# The Göppert-Mayer transformation between velocity and length forms

## 1. Premises and conventions

I consider $N$ nonrelativistic particles of equal mass $m$ and charge $q$, with $q=-e$ and $e>0$ for electrons. I use SI units until Section 7 and write $\mathrm i$ for the imaginary unit, keeping $i$ and $f$ as state labels. With $\mathbf p_j=-\mathrm i\hbar\nabla_j$, the summed position, the total momentum and the field-free Hamiltonian are

$$\mathbf R=\sum_j\mathbf r_j,\qquad \mathbf P=\sum_j\mathbf p_j,\qquad H_0=\sum_j\frac{\mathbf p_j^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N).\tag{1}$$

My premises are the following.

1. The potential $V$ is real, independent of time and local. It acts by multiplication and therefore commutes with every function of the positions. It contains the field of a nucleus fixed at the origin and the interaction between the particles.
2. The radiation is a prescribed classical field. I describe it in the Coulomb gauge with zero scalar potential and couple it through $\mathbf p_j\to\mathbf p_j-q\mathbf A$.
3. I make the dipole approximation, replacing $\mathbf A(\mathbf r_j,t)$ by its value $\mathbf A(t)$ at the origin, a real and continuously differentiable function of time. The electric field is then $\mathbf E(t)=-\dot{\mathbf A}(t)$, and the magnetic field is zero, so the spins are not coupled.
4. The wave functions are regular enough, and decay fast enough, that the matrix elements below exist and integrations by parts leave no surface terms.

The orthonormal bound eigenstates of $H_0$ obey $H_0|n\rangle=\varepsilon_n|n\rangle$, and I set $\omega_{fi}=(\varepsilon_f-\varepsilon_i)/\hbar$.

Premises 2 and 3 give the **velocity form** of the Schrödinger equation, $\mathrm i\hbar\,\partial_t\psi_V=H_V\psi_V$, with

$$H_V=\sum_j\frac{(\mathbf p_j-q\mathbf A)^2}{2m}+V=H_0-\frac qm\,\mathbf A\cdot\mathbf P+\frac{Nq^2\mathbf A^2}{2m}.\tag{2}$$

In expanding the square I used that $\mathbf A(t)$ has no dependence on position and so commutes with $\mathbf p_j$.

## 2. The transformation

I define

$$\psi_L=T(t)\,\psi_V,\qquad T(t)=\exp\!\left[-\frac{\mathrm iq}{\hbar}\,\mathbf A(t)\cdot\mathbf R\right].\tag{3}$$

The exponent is anti-Hermitian, so $T$ is unitary. In position space it is a phase factor, and $|\psi_L|^2=|\psi_V|^2$ at every point and time.

Differentiating (3) and inserting $\psi_V=T^\dagger\psi_L$ gives

$$\mathrm i\hbar\,\partial_t\psi_L=\mathrm i\hbar\,\dot T\psi_V+TH_V\psi_V=H_L\psi_L,\qquad H_L=TH_VT^\dagger+\mathrm i\hbar\,\dot T\,T^\dagger.\tag{4}$$

I evaluate the two terms of $H_L$ in turn. Since $\nabla_jT=-(\mathrm iq/\hbar)\mathbf A\,T$, the product rule applied to a wave function $\phi$ gives

$$\mathbf p_j(T\phi)=T(\mathbf p_j-q\mathbf A)\phi,\qquad\text{that is,}\qquad T(\mathbf p_j-q\mathbf A)T^\dagger=\mathbf p_j.\tag{5}$$

Inserting $T^\dagger T=1$ between the two factors of the square turns $(\mathbf p_j-q\mathbf A)^2$ into $\mathbf p_j^2$. Premise 1 gives $TVT^\dagger=V$. Hence

$$TH_VT^\dagger=H_0.\tag{6}$$

For the second term I note that the exponent of $T$ and its time derivative are both functions of the positions and commute. I can therefore differentiate $T$ as an ordinary exponential:

$$\mathrm i\hbar\,\dot T\,T^\dagger=q\,\dot{\mathbf A}\cdot\mathbf R=-q\,\mathbf E\cdot\mathbf R.$$

Adding the two terms, I obtain the **length form**

$$\boxed{H_L=H_0-q\,\mathbf E(t)\cdot\mathbf R.}\tag{7}$$

No expansion in the field strength has entered. Equation (3) is the gauge transformation generated by $\chi(\mathbf r,t)=-\mathbf A(t)\cdot\mathbf r$: the new vector potential is $\mathbf A+\nabla\chi=0$, the new scalar potential is $-\partial_t\chi=-\mathbf E\cdot\mathbf r$, and the wave function acquires the factor $\exp[\mathrm iq\sum_j\chi(\mathbf r_j,t)/\hbar]$.

Expectation values are preserved if I transform each observable along with the state, $O_L=TO_VT^\dagger$. Positions keep their form. By (5), the mechanical momentum is $\mathbf p_j-q\mathbf A$ in the velocity form and $\mathbf p_j$ in the length form.

## 3. Evolution operators and full amplitudes

In each form I define the evolution operator by $\mathrm i\hbar\,\partial_tU(t,t_0)=H(t)U(t,t_0)$ and $U(t_0,t_0)=1$. The product $T(t)U_V(t,t_0)T^\dagger(t_0)$ equals the identity at $t=t_0$, and by (4) it obeys the equation with $H_L$. Uniqueness of the solution of this initial-value problem gives

$$U_L(t,t_0)=T(t)\,U_V(t,t_0)\,T^\dagger(t_0).\tag{8}$$

I now take a pulse lasting from $t_0$ to $t_1$. Wherever $\mathbf A$ vanishes, $T=1$, so

$$\boxed{\mathbf A(t_0)=\mathbf A(t_1)=0\quad\Longrightarrow\quad\langle f|U_L(t_1,t_0)|i\rangle=\langle f|U_V(t_1,t_0)|i\rangle.}\tag{9}$$

The amplitudes agree in modulus and phase, for any strength and shape of the pulse allowed by the premises. The last term of (2) is a multiple of the identity. Deleting it would multiply $U_V$ by $\exp[\mathrm iNq^2\int_{t_0}^{t_1}\mathbf A^2dt/(2m\hbar)]$, which leaves the probabilities unchanged but shifts the phase in (9).

The condition in (9) restricts the electric field, because

$$\mathbf A(t_1)-\mathbf A(t_0)=-\int_{t_0}^{t_1}\mathbf E(t)\,dt.$$

I can arrange $\mathbf A(t_0)=0$ by adding a constant to $\mathbf A$. The requirement $\mathbf A(t_1)=0$ is then equivalent to a vanishing time integral of $\mathbf E$.

If $\mathbf A$ is nonzero at an end point, (8) still holds, and it identifies the states that correspond to each other. By (6),

$$H_V(t)\,T^\dagger(t)|n\rangle=\varepsilon_n\,T^\dagger(t)|n\rangle.$$

The length-form amplitude between eigenstates of $H_0$ thus equals the velocity-form amplitude between the instantaneous eigenstates $T^\dagger(t_0)|i\rangle$ and $T^\dagger(t_1)|f\rangle$ of $H_V$.

## 4. First-order matrix elements

To first order in the field, the perturbations are

$$W_V=-\frac qm\,\mathbf A\cdot\mathbf P,\qquad W_L=-q\,\mathbf E\cdot\mathbf R.$$

To relate them I need the commutator of $H_0$ with $\mathbf R$. The canonical commutation relations give $[\mathbf p_j^2,\mathbf r_k]=-2\mathrm i\hbar\,\delta_{jk}\mathbf p_j$, and premise 1 gives $[V,\mathbf R]=0$. Therefore

$$[H_0,\mathbf R]=-\frac{\mathrm i\hbar}{m}\,\mathbf P.\tag{10}$$

I take this between two eigenstates, letting $H_0$ act to the left in the first product and to the right in the second. The left side becomes $\hbar\omega_{fi}\mathbf R_{fi}$, where $\mathbf R_{fi}=\langle f|\mathbf R|i\rangle$, so that

$$\mathbf P_{fi}=\mathrm im\,\omega_{fi}\,\mathbf R_{fi}.\tag{11}$$

For a monochromatic field of frequency $\omega>0$ I adopt the convention

$$\mathbf A(t)=\mathbf A_0e^{-\mathrm i\omega t}+\text{c.c.},\qquad\mathbf E(t)=\mathbf E_0e^{-\mathrm i\omega t}+\text{c.c.},\qquad\mathbf E_0=\mathrm i\omega\mathbf A_0.$$

The coefficients of $e^{-\mathrm i\omega t}$ in $\langle f|W|i\rangle$ are $M_L=-q\,\mathbf E_0\cdot\mathbf R_{fi}$ and, by (11),

$$M_V=-\frac qm\,\mathbf A_0\cdot\mathbf P_{fi}=-\mathrm iq\,\omega_{fi}\,\mathbf A_0\cdot\mathbf R_{fi}.$$

Substituting $\mathbf A_0=\mathbf E_0/(\mathrm i\omega)$ gives

$$\boxed{M_V=\frac{\omega_{fi}}{\omega}\,M_L.}\tag{12}$$

The two elements agree at the absorption resonance $\omega=\omega_{fi}$. For the coefficients of $e^{+\mathrm i\omega t}$ the same steps give the factor $-\omega_{fi}/\omega$, which equals one at the emission resonance $\omega=-\omega_{fi}$.

## 5. First-order amplitudes for a pulse

A pulse contains frequencies at which the factor in (12) differs from one, so I check that (12) is consistent with (9). The interaction-picture operator $U_I=e^{\mathrm iH_0t/\hbar}\,U(t,t_0)\,e^{-\mathrm iH_0t_0/\hbar}$ obeys $\mathrm i\hbar\,\partial_tU_I=W_IU_I$, with $W_I=e^{\mathrm iH_0t/\hbar}(H-H_0)e^{-\mathrm iH_0t/\hbar}$. I integrate this equation and replace $U_I$ on the right by the identity. For $f\ne i$ the first-order part of $\langle f|U_I|i\rangle$ is

$$c=\frac1{\mathrm i\hbar}\int_{t_0}^{t_1}\langle f|W(t)|i\rangle\,e^{\mathrm i\omega_{fi}t}\,dt.$$

With the notation $\tilde{\mathbf A}(\omega)=\int_{t_0}^{t_1}\mathbf A(t)e^{\mathrm i\omega t}dt$, and likewise for $\tilde{\mathbf E}$, the two forms give

$$c_V=\frac{\mathrm iq}{m\hbar}\,\mathbf P_{fi}\cdot\tilde{\mathbf A}(\omega_{fi}),\qquad c_L=\frac{\mathrm iq}{\hbar}\,\mathbf R_{fi}\cdot\tilde{\mathbf E}(\omega_{fi}).\tag{13}$$

Integrating $\mathbf E=-\dot{\mathbf A}$ by parts yields

$$\tilde{\mathbf E}(\omega)=\mathrm i\omega\,\tilde{\mathbf A}(\omega)-\Big[\mathbf A(t)e^{\mathrm i\omega t}\Big]_{t_0}^{t_1}.\tag{14}$$

I insert (14) into $c_L$. By (11) the first term reproduces $c_V$, which leaves

$$c_L-c_V=-\frac{\mathrm iq}{\hbar}\,\mathbf R_{fi}\cdot\Big[\mathbf A(t)e^{\mathrm i\omega_{fi}t}\Big]_{t_0}^{t_1}.\tag{15}$$

The same two boundary terms follow from (8) when I expand $T(t_1)$ and $T^\dagger(t_0)$ to first order in $\mathbf A$. They vanish under the condition of (9). Equation (13) shows why the off-resonant factor drops out: the amplitude after the pulse samples the spectrum at the single frequency $\omega_{fi}$, where that factor is one.

## 6. Oscillator strengths and approximate states

From here on I take the field along $z$, assume $\omega_{fi}>0$, and write $R_{fi}$ and $P_{fi}$ for the $z$ components. I define the oscillator strengths

$$f_L=\frac{2m\omega_{fi}}{\hbar}\,|R_{fi}|^2,\qquad f_V=\frac{2}{m\hbar\omega_{fi}}\,|P_{fi}|^2.\tag{16}$$

For a pulse with $\mathbf A=0$ at both ends, (14) reduces to $\tilde E=\mathrm i\omega\tilde A$. The squared moduli of (13) then take a common form,

$$|c_{L,V}|^2=\frac{q^2\,|\tilde E(\omega_{fi})|^2}{2m\hbar\omega_{fi}}\;f_{L,V}.\tag{17}$$

For eigenstates of $H_0$, equation (11) gives $f_L=f_V$.

The step from (10) to (11) used the eigenvalue equation, so I repeat it for normalised, mutually orthogonal trial functions $\Phi_i$ and $\Phi_f$. I now let $\varepsilon_n=\langle\Phi_n|H_0|\Phi_n\rangle$, form $\omega_{fi}$, $R_{fi}$ and $P_{fi}$ from the trial functions, and define the residuals $\rho_n=(H_0-\varepsilon_n)\Phi_n$. Then

$$\langle\Phi_f|H_0R_z|\Phi_i\rangle=\varepsilon_fR_{fi}+\langle\rho_f|R_z|\Phi_i\rangle,\qquad\langle\Phi_f|R_zH_0|\Phi_i\rangle=\varepsilon_iR_{fi}+\langle\Phi_f|R_z|\rho_i\rangle.$$

Subtracting and using the operator identity (10), I find

$$P_{fi}=\mathrm im\,\omega_{fi}R_{fi}+\frac{\mathrm im}{\hbar}\,\Delta,\qquad\Delta=\langle\rho_f|R_z|\Phi_i\rangle-\langle\Phi_f|R_z|\rho_i\rangle.\tag{18}$$

For $R_{fi}\neq0$ it follows that

$$\frac{f_V}{f_L}=\left|1+\frac{\Delta}{\hbar\omega_{fi}R_{fi}}\right|^2.\tag{19}$$

If both residuals vanish, so does $\Delta$. A ratio different from one therefore proves that at least one trial function is not an eigenfunction of $H_0$.

## 7. Numerical illustration: Li⁺, $1s^2\,{}^1S\to1s2p\,{}^1P$

### The model

I switch to atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$, with energies in hartree and lengths in bohr. For nuclear charge $Z$ = 3,

$$H_0=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.$$

I use the normalised orbitals

$$u_\zeta=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad v_b=\sqrt{b^5/\pi}\;z\,e^{-br},$$

and assume the spatial trial functions

$$\Phi_i=u_\zeta(1)\,u_\zeta(2),\qquad\Phi_f=\frac{u_a(1)\,v_b(2)+v_b(1)\,u_a(2)}{\sqrt2}.$$

Both are symmetric and go with the singlet spin function, and they are orthogonal because their parities are opposite. The exponents $a$ = 3 and $b$ = 1 are assumed parameters of the model. They are the hydrogenic values for a $1s$ electron that sees the charge $Z$ and a $2p$ electron that sees $Z-1$. I fix $\zeta$ by minimising $\varepsilon_i$.

By reflection symmetry, a field along $z$ does not couple $\Phi_i$ to the $x$ and $y$ partners of $\Phi_f$. Equation (16) therefore gives the oscillator strength of the whole ${}^1P$ level. The radial integrals follow from $\int_0^\infty r^ne^{-sr}dr=n!/s^{n+1}$.

### Energies

The kinetic energies of $u_\zeta$ and $v_b$ are $\zeta^2/2$ and $b^2/2$, and their mean values of $1/r$ are $\zeta$ and $b/2$. By Gauss's law, an electron at radius $r$ has, in the charge cloud $u_a^2$, the repulsion energy

$$w_a(r)=\frac1r-\left(a+\frac1r\right)e^{-2ar}.$$

The average of $w_\zeta$ over $u_\zeta^2$ is $\zeta-3\zeta/8=5\zeta/8$. Thus $\varepsilon_i=\zeta^2-2Z\zeta+5\zeta/8$, with its minimum at

$$\zeta=Z-\tfrac5{16},\qquad\varepsilon_i=-\zeta^2.$$

For the symmetric function $\Phi_f$ the direct integral $J$ and the exchange integral $K$ add:

$$\varepsilon_f=\frac{a^2}2-Za+\frac{b^2}2-\frac{Zb}2+J+K.\tag{20}$$

I set $s=a+b$. Averaging $w_a$ over the radial density $\tfrac43b^5r^4e^{-2br}$ of $v_b$ gives

$$J=\frac b2-\frac{b^5(3a+b)}{2s^5}.$$

The exchange density $u_av_b$ is proportional to $r\cos\theta\,e^{-sr}$. It selects the term $(r_</r_>^2)\cos\theta_{12}$ of the multipole expansion of $1/r_{12}$, where $r_<$ and $r_>$ are the smaller and larger radius and $\theta_{12}$ is the angle between the two positions. The angular integrals give $(4\pi/3)^2$, and the two orderings of the radii contribute equally, so

$$K=\frac{32}{9}\,a^3b^5\int_0^\infty dr\,r^4e^{-sr}\int_r^\infty dr'\,r'e^{-sr'}=\frac{28\,a^3b^5}{3s^7}.$$

### Transition elements

In each term of $R_z$ or $P_z$, one electron makes the transition and the other contributes an overlap. Because $\langle v_b|u_\zeta\rangle=0$ by parity, two equal terms survive, and

$$R_{fi}=\sqrt2\,S\,d,\qquad P_{fi}=-\mathrm i\sqrt2\,S\,g.$$

With $\partial_zu_\zeta=-\zeta\cos\theta\,u_\zeta$ and $\int\cos^2\theta\,\sin\theta\,d\theta\,d\varphi=4\pi/3$, the three one-electron integrals are

$$S=\langle u_a|u_\zeta\rangle=\frac{8(a\zeta)^{3/2}}{(a+\zeta)^3},$$

$$d=\langle v_b|z|u_\zeta\rangle=\frac{32\sqrt{b^5\zeta^3}}{(b+\zeta)^5},\qquad g=\langle v_b|\partial_z|u_\zeta\rangle=-\frac{8\zeta\sqrt{b^5\zeta^3}}{(b+\zeta)^4}.$$

Dividing the two transition elements gives

$$P_{fi}=\mathrm i\,\Omega\,R_{fi},\qquad\Omega=-\frac gd=\frac{\zeta(b+\zeta)}4.$$

Comparison with (18) shows that $\Delta=(\Omega-\omega_{fi})R_{fi}$, and (16) becomes

$$f_L=4\,\omega_{fi}S^2d^2,\qquad f_V=\frac{4\,\Omega^2S^2d^2}{\omega_{fi}},\qquad\frac{f_V}{f_L}=\left(\frac{\Omega}{\omega_{fi}}\right)^2.\tag{21}$$

As a check I delete $1/r_{12}$ from $H_0$ and set $\zeta=a=Z$ and $b=Z/2$, which makes both trial functions eigenfunctions. Then $\omega_{fi}=3Z^2/8=\Omega$, and $f_L=f_V=2^{14}/3^9$, as (11) requires.

### Values

With the repulsion included and the assumed exponents, the model gives the following values in atomic units.

| Quantity | Value |
|---|---|
| $\zeta$ | 2.6875 |
| $\varepsilon_i$ | -7.2227 |
| $J$ | 0.4951 |
| $K$ | 0.0154 |
| $\varepsilon_f$ | -4.9895 |
| $\omega_{fi}$ | 2.2332 |
| $\Omega$ | 2.4775 |
| $S$ | 0.9955 |
| $R_{fi}$ | 0.2911 |
| $P_{fi}/\mathrm i$ | 0.7212 |
| $\Delta$ | 0.0711 |

The model's transition energy is 60.8 eV, and its oscillator strengths are

$f_L$ = 0.378 and $f_V$ = 0.466.

The velocity value is the larger, by a factor of 1.23. By (17), the two first-order transition probabilities calculated from these functions differ by this same factor, even for a pulse whose vector potential vanishes at both ends. Equation (19) traces the whole difference to the residuals of the trial functions.

Finally I test whether agreement of the two forms implies that the trial functions are eigenfunctions. Keeping $\zeta$ and $a$ fixed, I solve $\Omega(b)=\omega_{fi}(b)$ with $\varepsilon_f$ from (20). One root is $b$ = 0.695, where $f_L=f_V$ = 0.148, less than half of either value above. At this root $\varepsilon_f$ lies higher by 0.0393 hartree, and its slope $d\varepsilon_f/db$ is −0.289 in atomic units. The energy expectation value is stationary at an eigenfunction, so this $\Phi_f$ is not one, although $\Delta=0$. Equality of the length and velocity oscillator strengths is thus a necessary condition for the two states to be eigenstates of $H_0$, and it is not a sufficient one.

The curves of $f_L$ and $f_V$ cross at $b$ = 0.695, where both are still rising steeply, so their agreement does not mark a value that is insensitive to the trial function. I plot them from (21) on a logarithmic scale against the exponent $b$, keeping $Z$ = 3, $a$ = 3 and $\zeta$ = 2.6875 fixed. In the range shown, the length value is the larger below the crossing and the velocity value above it, with $f_V/f_L$ = 1.23 at the assumed $b$ = 1.

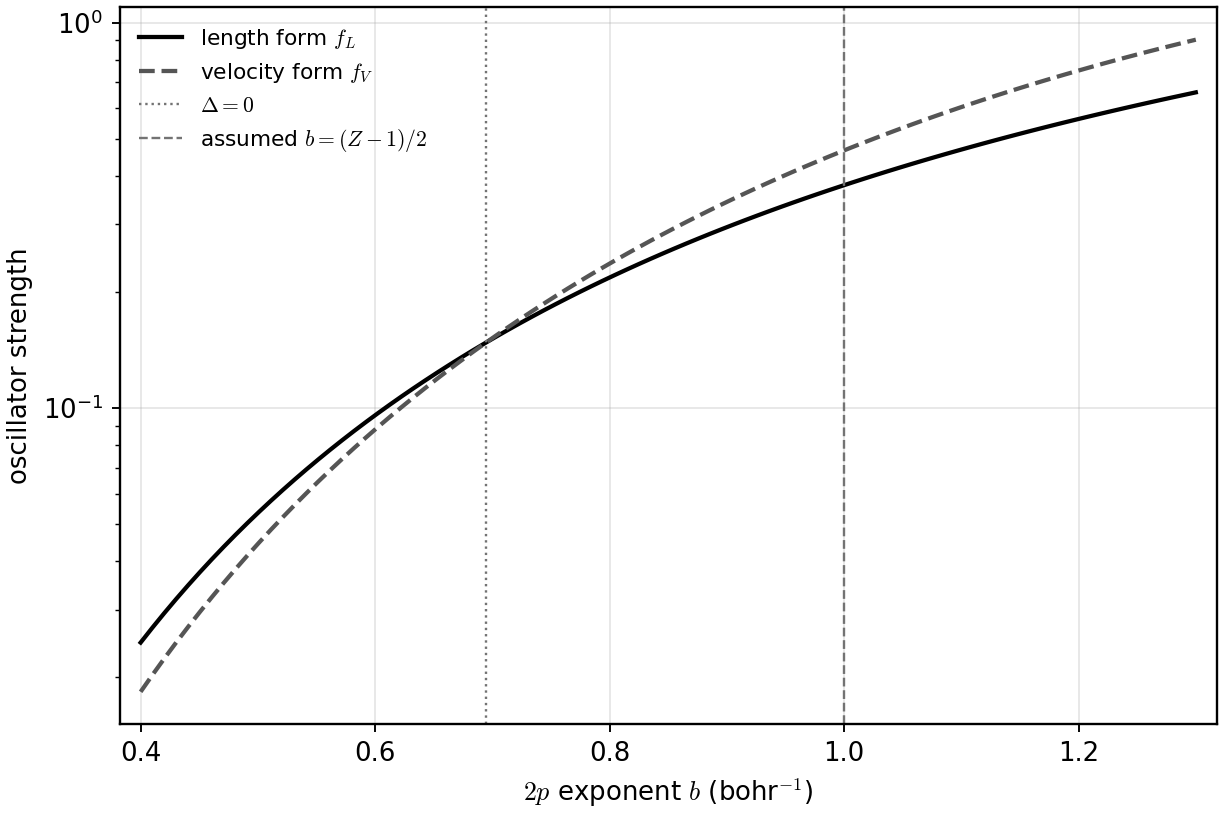

